Dear colleague,

Two neutral atoms in spherically symmetric ground states attract each other with an energy $U=-C_6/R^6$, and $C_6$ is fixed by the dipole transitions of the separate atoms. I derive this for you from second-order perturbation theory, reduce it to London's formula, and evaluate that formula for a model of two methane molecules.

**Premises and conventions**

I use Hartree atomic units, $\hbar=e=m_e=4\pi\varepsilon_0=1$. Energies are then in hartrees $E_h$ and lengths in Bohr radii $a_0$, and a transition energy equals its angular frequency. The unit of polarisability is $4\pi\varepsilon_0a_0^3$ and that of $C_6$ is $E_ha_0^6$. The premises are these:

1. Atoms A and B are neutral. Their centres are fixed a distance $R$ apart, and the $z$ axis points from A to B.
2. Each atom has a nonrelativistic, spin-independent, rotationally invariant Hamiltonian, so spin is a spectator. Each is in an orbitally nondegenerate ground state $|0\rangle$ of zero orbital angular momentum, an S state.
3. The charge clouds do not overlap, and exchange of electrons between the atoms is omitted.
4. The charges interact through the instantaneous Coulomb potential, which is the nonretarded limit $c\to\infty$. Of this interaction I keep the leading term in $1/R$.
5. The coupling is weak compared with the excitation energies and is treated to second order.

The excited states of A are $|m\mu\rangle$, where $m$ labels a level lying $\omega_m>0$ above the ground state and $\mu$ labels the orthonormal states within that level. Those of B are $|n\nu\rangle$, with excitation energies $\omega_n$. Sums over $m$ and $n$ exclude the ground state and include integration over the continuum. The energy $U$ is measured from that of the separated atoms.

**The dipole–dipole coupling**

Let the charges $q_i$ of A, nucleus included, have positions $\mathbf r_i$ relative to the centre of A. Let the charges $q_j$ of B have positions $\mathbf r_j$ relative to the centre of B. With $\mathbf s=\mathbf r_j-\mathbf r_i$, their Coulomb energy is

$$V_{\rm C}=\sum_{i,j}\frac{q_iq_j}{|R\hat{\mathbf z}+\mathbf s|}.$$

Premise 3 lets us take $s<R$ and use the Taylor expansion

$$\frac1{|R\hat{\mathbf z}+\mathbf s|}=\frac1R-\frac{s_z}{R^2}+\frac{3s_z^2-s^2}{2R^3}+\dots$$

Any term independent of $\mathbf r_i$ is multiplied by $\sum_iq_i=0$, and any term independent of $\mathbf r_j$ by $\sum_jq_j=0$. This removes the orders $1/R$ and $1/R^2$. At order $1/R^3$ it leaves the cross term $(\mathbf r_i\cdot\mathbf r_j-3z_iz_j)/R^3$. In terms of the dipole operators $\mathbf d^A=\sum_iq_i\mathbf r_i$ and $\mathbf d^B=\sum_jq_j\mathbf r_j$, the coupling retained by premise 4 is therefore

$$V=\frac{\mathbf d^A\cdot\mathbf d^B-3d_z^Ad_z^B}{R^3}=\frac1{R^3}\sum_{a=x,y,z}t_a\,d_a^Ad_a^B,\tag{1}$$

with $(t_x,t_y,t_z)=(1,1,-2)$.

**First and second order**

The unperturbed state of the pair is the product $|0,0\rangle$. Because an S state is unchanged by rotations, $\langle0|\mathbf d|0\rangle$ is a vector unchanged by rotations, and so it is zero. The first-order shift $\langle0,0|V|0,0\rangle$ is built from such factors and vanishes.

In second order, an intermediate state in which one atom remains unexcited also brings a factor $\langle0|\mathbf d|0\rangle$. The surviving intermediate states have both atoms excited, and Rayleigh–Schrödinger theory for a nondegenerate state gives

$$U=-\sum_{m,n}\frac{\sum_{\mu,\nu}|\langle m\mu,n\nu|V|0,0\rangle|^2}{\omega_m+\omega_n}.\tag{2}$$

The numerators are nonnegative and the denominators positive, so the coupling lowers the energy.

Each matrix element of (1) factorises into a part for A and a part for B. The numerator of (2) becomes

$$\frac1{R^6}\sum_{a,b}t_at_b\,M^{(m)}_{ab}M^{(n)}_{ab},\qquad M^{(m)}_{ab}=\langle0|d_a^AP_md_b^A|0\rangle,$$

where $P_m=\sum_\mu|m\mu\rangle\langle m\mu|$ projects onto level $m$, and $M^{(n)}_{ab}$ is defined in the same way for B.

**Using the spherical symmetry**

The projector $P_m$ commutes with rotations because the atomic Hamiltonian does, and $|0\rangle$ is invariant. Hence $M^{(m)}_{ab}$ is a second-rank tensor unchanged by every rotation, which makes it a multiple of $\delta_{ab}$. Its trace fixes the multiple:

$$M^{(m)}_{ab}=\frac{S_m}{3}\,\delta_{ab},\qquad S_m=\sum_{\mu,a}|\langle m\mu|d_a^A|0\rangle|^2.\tag{3}$$

The same holds for B. Since $\sum_at_a^2=1+1+4=6$, the numerator of (2) equals $6S_mS_n/(9R^6)$, and

$$U=-\frac{C_6}{R^6},\qquad C_6=\frac23\sum_{m,n}\frac{S_mS_n}{\omega_m+\omega_n}.\tag{4}$$

I define the absorption oscillator strength of a level, summed over its degenerate states, as

$$f_m=\frac23\,\omega_mS_m.\tag{5}$$

Substituting $S_m=3f_m/(2\omega_m)$ and its counterpart for B into (4) gives the prefactor $\frac23\cdot\frac94=\frac32$, so that

$$\boxed{C_6=\frac32\sum_{m,n}\frac{f_mf_n}{\omega_m\omega_n(\omega_m+\omega_n)}}\tag{6}$$

Under premises 1 to 5, you can thus obtain the pair interaction from the energies and oscillator strengths of the two separate absorption spectra.

**Bringing in the polarisability**

Put atom A alone in a weak, uniform, static field $\mathcal E$ along $z$. The perturbation is $-\mathcal Ed_z^A$, and its first-order shift vanishes as before. By (3), its second-order shift is

$$\Delta E=-\mathcal E^2\sum_m\frac{S_m}{3\omega_m}.$$

The static polarisability is defined by $\Delta E=-\frac12\alpha_A\mathcal E^2$. Comparing the two expressions and using (5),

$$\alpha_A=\frac23\sum_m\frac{S_m}{\omega_m}=\sum_m\frac{f_m}{\omega_m^2}.\tag{7}$$

Level $m$ therefore supplies the fraction $p_m=f_m/(\alpha_A\omega_m^2)$ of the polarisability. These fractions are nonnegative and add up to one. With $f_m=\alpha_Ap_m\omega_m^2$ and $f_n=\alpha_Bp_n\omega_n^2$, equation (6) reads

$$C_6=\frac32\,\alpha_A\alpha_B\sum_{m,n}p_mp_n\frac{\omega_m\omega_n}{\omega_m+\omega_n}.\tag{8}$$

**London's formula**

Now I add a sixth premise: all the dipole strength of each atom lies in one effective transition, of energy $I_A$ for A and $I_B$ for B. By (7), its oscillator strength must be $f_A=\alpha_AI_A^2$ to reproduce the static polarisability of A, and likewise for B. Each set of fractions then consists of a single entry equal to one, and (8) reduces to London's formula,

$$\boxed{C_6=\frac32\,\alpha_A\alpha_B\,\frac{I_AI_B}{I_A+I_B}}\tag{9}$$

For like atoms, with common values $\alpha$ and $I$, the last factor is $I/2$ and

$$C_6=\frac34\,\alpha^2I.\tag{10}$$

Equation (8) also tells you what $I$ stands for. For like atoms with any spectrum, it takes the form (10) if $I$ is replaced by

$$I_{\rm eff}=\sum_{m,n}p_mp_n\frac{2\omega_m\omega_n}{\omega_m+\omega_n}.$$

The harmonic mean of two positive energies is at least the smaller of them. It is at most their arithmetic mean, because

$$\frac{2\omega_m\omega_n}{\omega_m+\omega_n}=\frac{\omega_m+\omega_n}{2}-\frac{(\omega_m-\omega_n)^2}{2(\omega_m+\omega_n)}.$$

Averaging both bounds with the weights $p_mp_n$ gives

$$\omega_1\le I_{\rm eff}\le\sum_mp_m\omega_m,$$

where $\omega_1$ is the lowest excitation energy with nonzero oscillator strength. The energy in London's formula is thus an average over the dipole spectrum. If you insert an ionisation energy for it, you make a further assumption, which premises 1 to 6 do not contain.

**A check without perturbation theory**

Take two identical isotropic harmonic oscillators of unit mass and frequency $I$, each with displacement $\mathbf u$ and dipole $\mathbf d=\kappa\mathbf u$. A static field displaces each by $\kappa\mathcal E/I^2$, so $\alpha=\kappa^2/I^2$. The dipole operator connects the ground state to the first excited level and to no other, so the sixth premise holds.

With the coupling (1) and the abbreviation $\eta=\alpha/R^3$, the potential energy for direction $a$ is

$$\frac{I^2}{2}\left(u_{Aa}^2+u_{Ba}^2+2t_a\eta\,u_{Aa}u_{Ba}\right).$$

The normal coordinates $(u_{Aa}\pm u_{Ba})/\sqrt2$ have frequencies $I\sqrt{1\pm t_a\eta}$, and all six are real and positive for $\eta<1/2$. Subtracting the uncoupled zero-point energy $3I$ from half the sum of these frequencies gives

$$U_{\rm osc}=\frac I2\left[2\sqrt{1+\eta}+2\sqrt{1-\eta}+\sqrt{1+2\eta}+\sqrt{1-2\eta}-6\right].\tag{11}$$

The expansion $\sqrt{1+y}+\sqrt{1-y}=2-\frac14y^2-\frac5{64}y^4+\dots$, applied with $y=\eta$ and $y=2\eta$, yields

$$U_{\rm osc}=-\frac34\,I\eta^2\left[1+\frac{15}{16}\eta^2+O(\eta^4)\right].\tag{12}$$

The leading term is $-\frac34\alpha^2I/R^6$, in agreement with (10). For these dipole-coupled oscillators, the first term beyond second order has the relative size $\frac{15}{16}\eta^2$.

**Numbers for a model CH₄–CH₄ pair**

I represent each methane molecule by a spherical unit obeying the six premises, with an assumed static polarisability of 17 atomic units and an assumed effective transition energy of 12.6 eV. The results below belong to this model.

The polarisability corresponds to a volume of 2.52 Å³. The transition energy is $I$ = 0.4630 $E_h$, and the effective oscillator strength is $\alpha I^2$ = 3.64. Equation (10) gives

$C_6$ = 100.4 $E_ha_0^6$ = 60.0 eV Å⁶ = 9.61 × 10⁻⁷⁸ J m⁶.

At a separation of 0.6 nm the interaction energy is $U$ = −1.29 meV, or $U/k_B$ = −14.9 K. The radial force $-dU/dR=-6C_6/R^7$ is attractive and has a magnitude of 2.06 × 10⁻¹² N.

At this separation $\eta$ = 0.0117, which satisfies the condition $\eta<1/2$. If the two units are taken to be the oscillators above, their full dipole-coupling energy (11) exceeds London's result in magnitude by the fraction 1.3 × 10⁻⁴, in agreement with the term $\frac{15}{16}\eta^2$ = 1.3 × 10⁻⁴ of (12).

On logarithmic axes London's attraction $-U$ is a straight line falling as $R^{-6}$, while the extra binding $U-U_{\rm osc}$ of the dipole-coupled oscillators lies far below it and falls almost exactly as $R^{-12}$, as (12) predicts. I plot both against $R$ for the model methane pair, holding $\alpha$ = 17 atomic units and $I$ = 12.6 eV fixed. The vertical line marks the separation of 0.6 nm used above.

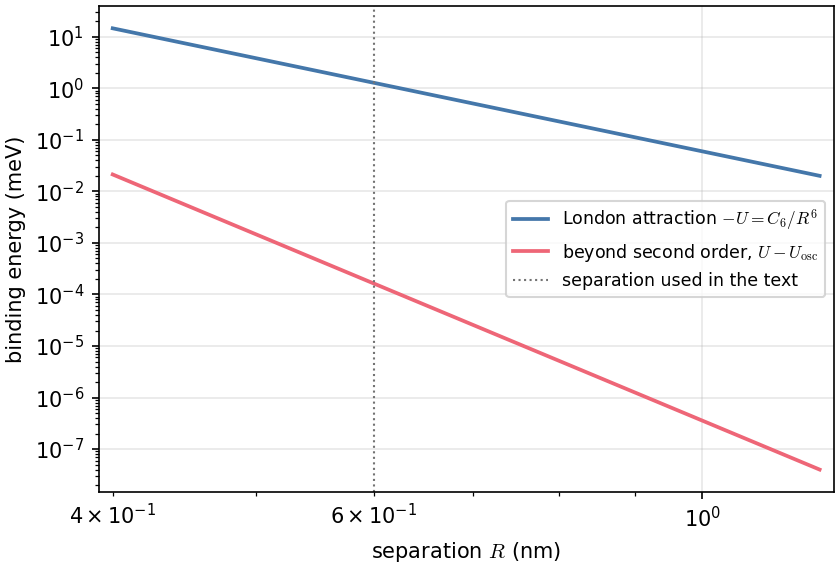

